# Choosing the vacuum for a metal sheet

A plane-wave calculation of a metal sheet repeats it along its normal with a period $c$, most of which is vacuum. This period also affects how the self-consistency loop converges. In linear mixing, each step adds a fraction $\alpha$ of the difference between output and input density to the input. A density error that belongs to the eigenvalue $\lambda$ of the dielectric operator is then multiplied by $1-\alpha\lambda$, so it dies out only if $\lambda<2/\alpha$. The figure shows $\lambda$ for waves along a free-electron sheet with one occupied subband and only the Hartree interaction between electrons. Across the sheet the density is a Gaussian with a standard deviation of 1 bohr.

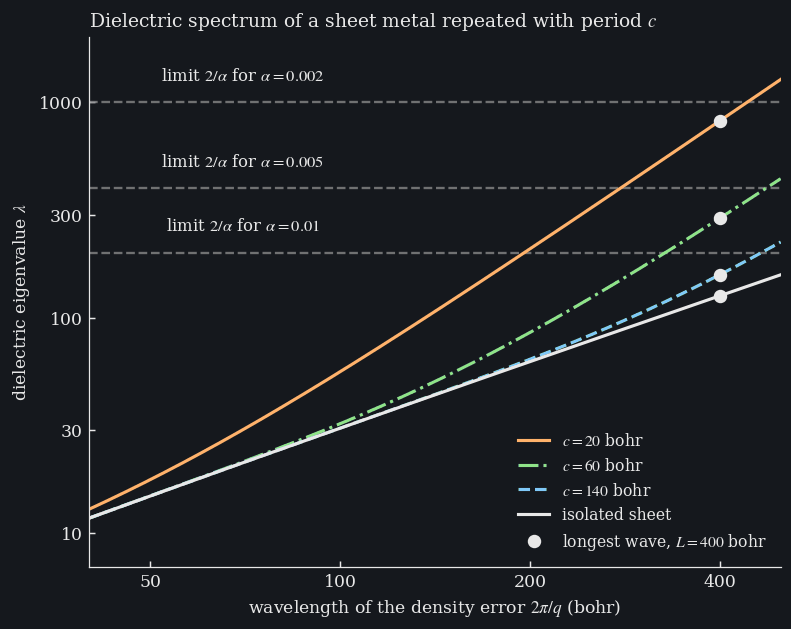

Suppose the cell is 400 bohr long in the plane. The longest error wave that fits has the largest $\lambda$, and the round markers show it for each choice of vacuum. A mixing parameter is safe if its dashed line passes above the marker. For $c=20$ bohr only the top line does, so $\alpha=0.002$ converges and $\alpha=0.005$ diverges. Go down the column of markers and the permitted $\alpha$ rises with each wider period.

The reason is the reach of the field. A charge wave of wave number $q$ in a sheet has a potential that decays as $e^{-qz}$ with height $z$. Short waves do not feel the neighbouring sheets, and there the curves merge with the white one, where $\lambda$ grows in proportion to the wavelength. Follow the green curve to where it leaves the white one, then do the same for the blue: each parts company at a wavelength a little below $2c$. Well beyond that point the stack responds as a bulk metal whose density of states is diluted by the vacuum. With $1/\pi$ states per hartree and square bohr in each sheet, the longest wave in a cell of length $L$ then has

$$\lambda\approx\frac{L^2}{\pi^2 c}.$$

For $L=400$ bohr and $c=20$ bohr this gives 811, which you can check against the marker on the orange curve.

## Does a wider vacuum pay?

A larger $\alpha$ means fewer steps. At the best setting, $\alpha=2/(\lambda+1)$, the number of steps is nearly proportional to the largest $\lambda$. But at a fixed cutoff the number of plane waves grows in proportion to $c$, and the work per step grows at least as fast. The quantity to keep small is therefore the product $c\lambda$.

Read the markers on the orange, green and blue curves and multiply each value by its period. The first two products differ by less than a tenth, and the third is the largest. The formula explains the near tie: while the stack behaves as a bulk metal, $\lambda$ falls as $1/c$, and the steps saved are paid for in plane waves. Once $c$ is large enough for the marker to approach the white curve, $\lambda$ has little left to lose, but the cost of each step keeps rising. Among these three periods, extra vacuum buys a larger $\alpha$ and no saving in total work.

The white curve offers a better bargain. It belongs to a sheet without images, and a Coulomb interaction truncated along the normal produces that situation in a small cell. The period need only be about twice the full extent of the electron density, so that the cutoff keeps every interaction within the sheet and removes those between copies. Here the density is negligible beyond 5 bohr on either side of the centre, an extent of 10 bohr, so $c=20$ bohr is enough. The eigenvalue then drops from the highest marker to the lowest while the cost per step hardly changes. The ratio of those two markers is the factor saved in steps.

For a 400-bohr sheet of this kind, the choices are:

- **With a truncated interaction:** keep $c=20$ bohr. The lowest marker is at $\lambda=126$, so set $\alpha=2/127=0.0157$.
- **With the ordinary periodic interaction:** take the smallest $c$ that the property you want to compute allows, read $\lambda$ at the longest wave, rounding up, and set $\alpha=2/(\lambda+1)$.

These settings are for plain linear mixing. A preconditioner that damps the long waves changes the count of steps, and a real sheet needs its own density of states in place of $1/\pi$.